# Self-consistent sink strength of spherical traps

## The premises

**Student:** I have silicon implanted with arsenic, and the damage includes small amorphous pockets. During the anneal, mobile self-interstitials wander into them. One absorbing sphere of radius $R$ takes up $4\pi R D\bar c$ per unit time from a surrounding concentration $\bar c$. With $N$ spheres per volume, why isn't the loss rate simply $4\pi R N D\bar c$?

**Lecturer:** That intake belongs to one sphere alone in a medium without sources or other sinks. Your pocket sits among others, while interstitials are being released between them. Let us set up a model that contains both facts.

1. Interstitials diffuse with a constant, isotropic diffusivity $D$. Small clusters release them uniformly at a constant rate $G$ per unit volume, and the concentration is steady.
2. The pockets are spheres of fixed radius $R$, placed at random with uniform density $N$. They are perfect sinks: the concentration vanishes at their surface, and nothing is emitted again.
3. Pockets are the only place where interstitials are lost.
4. The volume fraction $\phi=\tfrac{4}{3}\pi R^3N$ is small, and corrections of relative order $\phi$ are dropped.

**Student:** With random positions, the concentration is a complicated function. Which concentration do you mean by $\bar c$?

**Lecturer:** The average at a point over all placements of the pockets. It is the same everywhere because the placement is statistically uniform. The sink strength $k^2$ is defined by writing the mean loss rate per volume as $Dk^2\bar c$. Since $Dk^2\bar c$ is a number per volume and time, $k^2$ is an inverse length squared. In the steady state, release equals loss:

$$G = Dk^2\bar c. \tag{1}$$

**Student:** That defines $k^2$ but doesn't determine it.

**Lecturer:** Right. We need a second expression for the same loss. Let $J$ be the mean intake of one pocket. There are $N$ pockets per volume, so

$$Dk^2\bar c = NJ. \tag{2}$$

To find $J$, put one pocket at the origin and average over the positions of all the others. The result is a spherically symmetric function $c(r)$. Far from the origin, the presence of that one pocket no longer matters, so $c(r)\to\bar c$.

**Student:** And what equation does $c(r)$ obey? The other pockets are still there.

**Lecturer:** Here comes the effective-medium premise:

5. Around the chosen pocket, the others act as a homogeneous lossy medium that starts at $r=R$. It has the same diffusivity $D$, and its loss rate is $Dk^2c(r)$, with the same $k^2$ as in the uniform average.

Balance of diffusion, loss and release then gives

$$D\,\frac{1}{r^2}\frac{d}{dr}\!\left(r^2\frac{dc}{dr}\right) - Dk^2c + G = 0,\qquad r>R, \tag{3}$$

with $c(R)=0$ and $c(\infty)=\bar c$.

**Student:** Then you count the pocket at the origin twice: once as a sphere, and once in the medium.

**Lecturer:** No. The medium stands for the other pockets. In an unbounded sample with independently placed pockets, fixing the position of one leaves the density of the rest at $N$. Their loss coefficient is therefore still $k^2$ under premise 5. The word "self-consistent" refers to this: the $k^2$ that shapes the profile around one pocket must equal the $k^2$ that all pockets produce together.

## The profile around one pocket

**Student:** Fine. Solve it, but don't skip the boundary condition at infinity.

**Lecturer:** Replace $G$ by $Dk^2\bar c$ from equation (1), and divide equation (3) by $D$:

$$\frac{1}{r^2}\frac{d}{dr}\!\left(r^2\frac{dc}{dr}\right) = k^2\,(c-\bar c).$$

Define $u(r)=r\,[c(r)-\bar c]$, so that $c=\bar c+u/r$. Then

$$r^2\frac{dc}{dr}=r u'-u,\qquad \frac{d}{dr}\left(ru'-u\right)=r u''.$$

The left side of the diffusion equation is $u''/r$, and the right side is $k^2u/r$. Hence

$$u''=k^2u,\qquad u=Ae^{-kr}+Be^{kr},\qquad k>0.$$

The term with $B$ would make $c-\bar c=u/r$ grow without bound, so $B=0$. At the surface, $c(R)=0$ requires $u(R)=-R\bar c$, which gives $A=-R\bar c\,e^{kR}$. Therefore

$$c(r)=\bar c\left[1-\frac{R}{r}\,e^{-k(r-R)}\right]. \tag{4}$$

For $r>R$ the subtracted term lies between 0 and 1, so $0<c(r)<\bar c$.

**Student:** The exponential looks like screening. The neighbours take interstitials that my pocket could have had. I expect the intake to fall below $4\pi RD\bar c$.

**Lecturer:** Let the slope decide. From equation (4),

$$\frac{dc}{dr}=\bar c\,R\left(\frac{1}{r^2}+\frac{k}{r}\right)e^{-k(r-R)},
\qquad
\left.\frac{dc}{dr}\right|_{R}=\bar c\left(\frac1R+k\right).$$

The flux density along $+r$ is $-D\,dc/dr$ by Fick's law, so the inward flux density at the surface is $+D\,dc/dr$. Multiplied by the area $4\pi R^2$, it gives

$$J=4\pi R^2D\left.\frac{dc}{dr}\right|_R=4\pi RD\bar c\,(1+kR). \tag{5}$$

The intake is larger than $4\pi RD\bar c$ at the same $\bar c$, by the factor $1+kR$.

**Student:** So adding competitors makes my pocket more successful? I don't accept that from a derivative alone. Where do the extra interstitials come from?

**Lecturer:** From the release. The comparison is made at fixed $\bar c$, and equation (1) says that a larger $k^2$ at fixed $\bar c$ needs a larger $G$. In the zone around your pocket, $c$ is below $\bar c$. The medium takes less there than is released, which leaves a net source per volume of

$$G-Dk^2c(r)=Dk^2[\bar c-c(r)]>0.$$

Integrate this net source over the whole exterior:

$$\int_R^\infty 4\pi r^2Dk^2[\bar c-c(r)]\,dr
=4\pi RD\bar c\,k^2\int_R^\infty r\,e^{-k(r-R)}\,dr.$$

With $y=r-R$, the last integral is

$$\int_0^\infty (R+y)e^{-ky}\,dy=\frac{R}{k}+\frac{1}{k^2}.$$

Multiplying by the prefactor gives $4\pi RD\bar c(1+kR)$, which is $J$ again.

**Student:** All of it, not just the extra part?

**Lecturer:** All of it. The diffusive flow through a large sphere is $4\pi r^2D\,dc/dr$, and the exponential drives it to zero as $r\to\infty$. Nothing arrives from infinity, so the net source in the depleted zone has to feed the pocket completely.

## Closing the loop

**Student:** Now you have $J$ in terms of $k$, and $k$ in terms of $J$.

**Lecturer:** And that determines both. Insert equation (5) into equation (2):

$$Dk^2\bar c=N\,4\pi RD\bar c\,(1+kR).$$

Since $D\bar c>0$, it cancels:

$$\boxed{k^2=4\pi RN\,(1+kR)} \tag{6}$$

The sink strength depends on geometry alone within this model; $D$ and $G$ have dropped out. Collect the powers of $k$:

$$k^2-4\pi R^2N\,k-4\pi RN=0.$$

The quadratic formula gives

$$k=2\pi R^2N\pm\sqrt{(2\pi R^2N)^2+4\pi RN}.$$

**Student:** Two roots. What stops me from taking the minus sign?

**Lecturer:** The product of the roots is $-4\pi RN<0$, so one root is negative. We assumed $k>0$ when we removed the growing exponential. With a negative $k$, the profile in equation (4) would not approach $\bar c$. So

$$\boxed{k=2\pi R^2N+\sqrt{(2\pi R^2N)^2+4\pi RN}} \tag{7}$$

**Student:** If I double the number of pockets, does $k^2$ double?

**Lecturer:** It more than doubles. Both terms in equation (7) grow with $N$, so $k$ grows with $N$. Equation (6) gives $k^2/N=4\pi R(1+kR)$, and this ratio therefore grows too. The strengths of the pockets do not add independently.

## Which corrections may be kept?

**Student:** Here is my main complaint. You dropped corrections in the volume fraction but kept $kR$. Both are small when the pockets are sparse. Isn't that selective?

**Lecturer:** They are small at different rates. Let $x=kR$ and multiply equation (6) by $R^2$. Because $4\pi R^3N=3\phi$,

$$x^2=3\phi\,(1+x),\qquad x=\frac{3\phi}{2}+\sqrt{3\phi+\frac{9\phi^2}{4}}. \tag{8}$$

For $\phi\to0$ this expands to

$$1+x=1+\sqrt{3\phi}+\frac{3\phi}{2}+O(\phi^{3/2}).$$

The leading correction is of order $\sqrt\phi$. Its ratio to a term of order $\phi$ grows as $1/\sqrt\phi$ when $\phi\to0$. Keeping the first while dropping the second is consistent.

**Student:** Then show me one neglected effect that really is of order $\phi$. For instance, two pockets can't overlap. Your medium starts right at $r=R$, although no other centre can lie closer than $2R$.

**Lecturer:** Good test. Exaggerate the effect: remove the medium's loss completely from the shell $R<r<2R$. To first order, the removed loss can be evaluated with the profile we found. Since $c<\bar c$, it is smaller than

$$Dk^2\bar c\int_R^{2R}4\pi r^2\,dr=\frac{28\pi}{3}R^3Dk^2\bar c.$$

Each interstitial spared in the shell ends either in the central pocket or in the medium farther out. To this order, the intake $J$ rises by no more than the spared amount. Divide by $4\pi RD\bar c$:

$$\frac{\tfrac{28\pi}{3}R^3Dk^2\bar c}{4\pi RD\bar c}=\frac{7}{3}x^2=7\phi(1+x).$$

So this correction is at most of order $\phi$, as premise 4 requires.

**Student:** But the closed root also contains the term $3\phi/2$. Does it mean anything?

**Lecturer:** It belongs to the solution of equation (6), but it has the same order as the bound on the overlap correction. As a statement about non-overlapping pockets, the derivation supports the expansion

$$k^2=4\pi RN\left[1+\sqrt{3\phi}+O(\phi)\right]$$

under the effective-medium premise. Equation (7) is the full solution of the model equation, and it contains this expansion.

The volume fraction $\phi$ is varied on a logarithmic axis in the plot, which shows $k^2$ divided by $4\pi RN$; this ratio depends on $\phi$ alone, so no other parameter has to be fixed. In the dilute limit the full solution and the expansion $1+\sqrt{3\phi}$ run together and approach 1. Toward larger $\phi$ both rise, and the full solution pulls away upward by terms of order $\phi$, which the derivation does not secure for non-overlapping pockets.

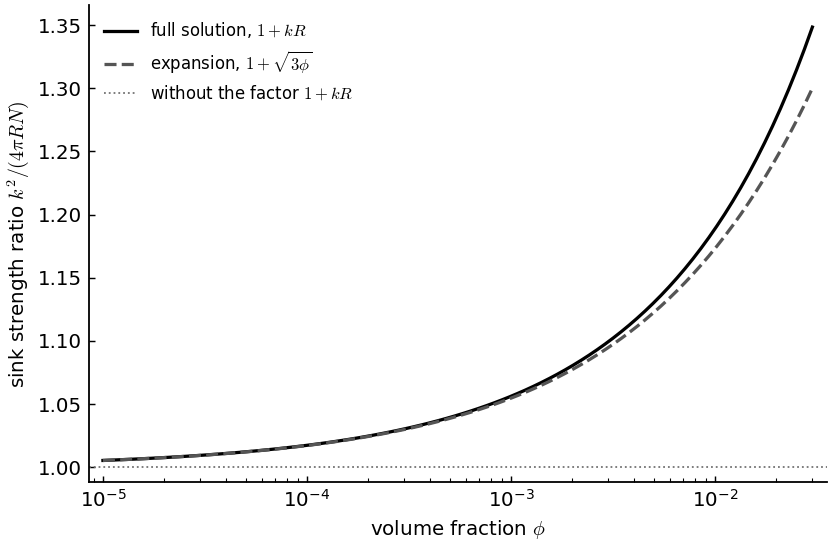

**Student:** And premise 5 itself? A smooth medium sounds odd if there are hardly any neighbours within the distance $1/k$ over which the profile recovers.

**Lecturer:** Count them. The mean number of pocket centres in a sphere of radius $1/k$ is

$$n=\frac{4\pi N}{3k^3}.$$

Equation (6) gives $4\pi N=k^2/[R(1+kR)]$, so

$$n=\frac{1}{3x(1+x)}. \tag{9}$$

This number grows without bound as $x\to0$. The averaging volume holds many pockets in the dilute limit, and that is the limit in which the smooth medium has many neighbours to stand for.

## What if nothing is being released?

**Student:** One more objection. Suppose the clusters have dissolved before I start watching. Then $G=0$, and the interstitials just decay away. Do I use the same $k^2$?

**Lecturer:** Let us repeat the argument for a purely exponential decay. Keep the other premises, call the sink strength $k_d^2$, and let the average concentration obey

$$\frac{d\bar c}{dt}=-Dk_d^2\,\bar c.$$

Around one pocket, write $c(r,t)=\bar c(t)f(r)$, with $f(R)=0$ and $f(\infty)=1$. The time-dependent balance is

$$\frac{\partial c}{\partial t}=D\nabla^2c-Dk_d^2c.$$

Its left side is $-Dk_d^2c$, which cancels the loss term on the right. What remains is

$$\nabla^2f=0,\qquad f=1-\frac{R}{r}.$$

The intake is then $4\pi RD\bar c$, and the balance $Dk_d^2\bar c=N\,4\pi RD\bar c$ gives

$$k_d^2=4\pi RN.$$

**Student:** So my first formula was correct after all, for a different experiment!

**Lecturer:** For exponential decay without release, yes. In that case the whole population falls at the same relative rate, and no net source refills the depleted zone. With steady uniform release, the zone is refilled and the factor $1+kR$ appears. The sink strength thus depends on how the interstitials are supplied, as well as on $R$ and $N$.

## Numbers for a model of the implanted layer

**Student:** Put numbers in. I want to know whether the factor matters for my pockets.

**Lecturer:** We take a model layer of arsenic-implanted silicon under steady release. All four inputs are assumed: pocket radius $R=$ 2 nm, pocket density $N=$ 10¹⁷ cm$^{-3}$, interstitial diffusivity $D=$ 10⁻¹⁰ cm$^2$/s, and release rate $G=$ 10¹⁸ cm$^{-3}$ s$^{-1}$. The results belong to this model.

First, the volume fraction is $\phi=$ 0.00335, which is below one hundredth. Equation (8) then gives $x=kR=$ 0.105. Dividing by $R$ gives $k=$ 0.0527 nm$^{-1}$, or a recovery length $1/k=$ 19.0 nm.

The sink strengths and their consequences are:

| Quantity | Without the factor $1+kR$ | Self-consistent |
|---|---:|---:|
| $k^2$ (cm$^{-2}$) | 2.51 × 10¹¹ | 2.78 × 10¹¹ |
| Mean lifetime $1/(Dk^2)$ (ms) | 39.8 | 36.0 |
| $\bar c=G/(Dk^2)$ (cm$^{-3}$) | 3.98 × 10¹⁶ | 3.60 × 10¹⁶ |

**Student:** Why may I call $1/(Dk^2)$ a mean lifetime in a steady state?

**Lecturer:** Because the number present per volume, divided by the number lost per volume and time, is $\bar c/(Dk^2\bar c)=1/(Dk^2)$. In a steady state this ratio is the mean time between release and capture.

**Student:** So the factor raises the sink strength by 10.5 percent, and it lowers the steady concentration by 9.54 percent. Can I check the balance?

**Lecturer:** Use equation (5). Each pocket takes up $J=$ 10 interstitials per second. Multiplied by $N$, this returns the assumed release rate $G$. If you double $N$ at fixed $R$, equation (7) raises $k^2$ by a factor of 2.085, which is more than 2.

**Student:** And the number of neighbours within the recovery length?

**Lecturer:** Equation (9) gives $n=$ 2.86. That is a handful, so in this example the smooth medium enters as a premise and is not secured by a large number of neighbours. Under that premise, the self-consistent sink strength of the pockets is $k^2=$ 2.78 × 10¹¹ cm$^{-2}$.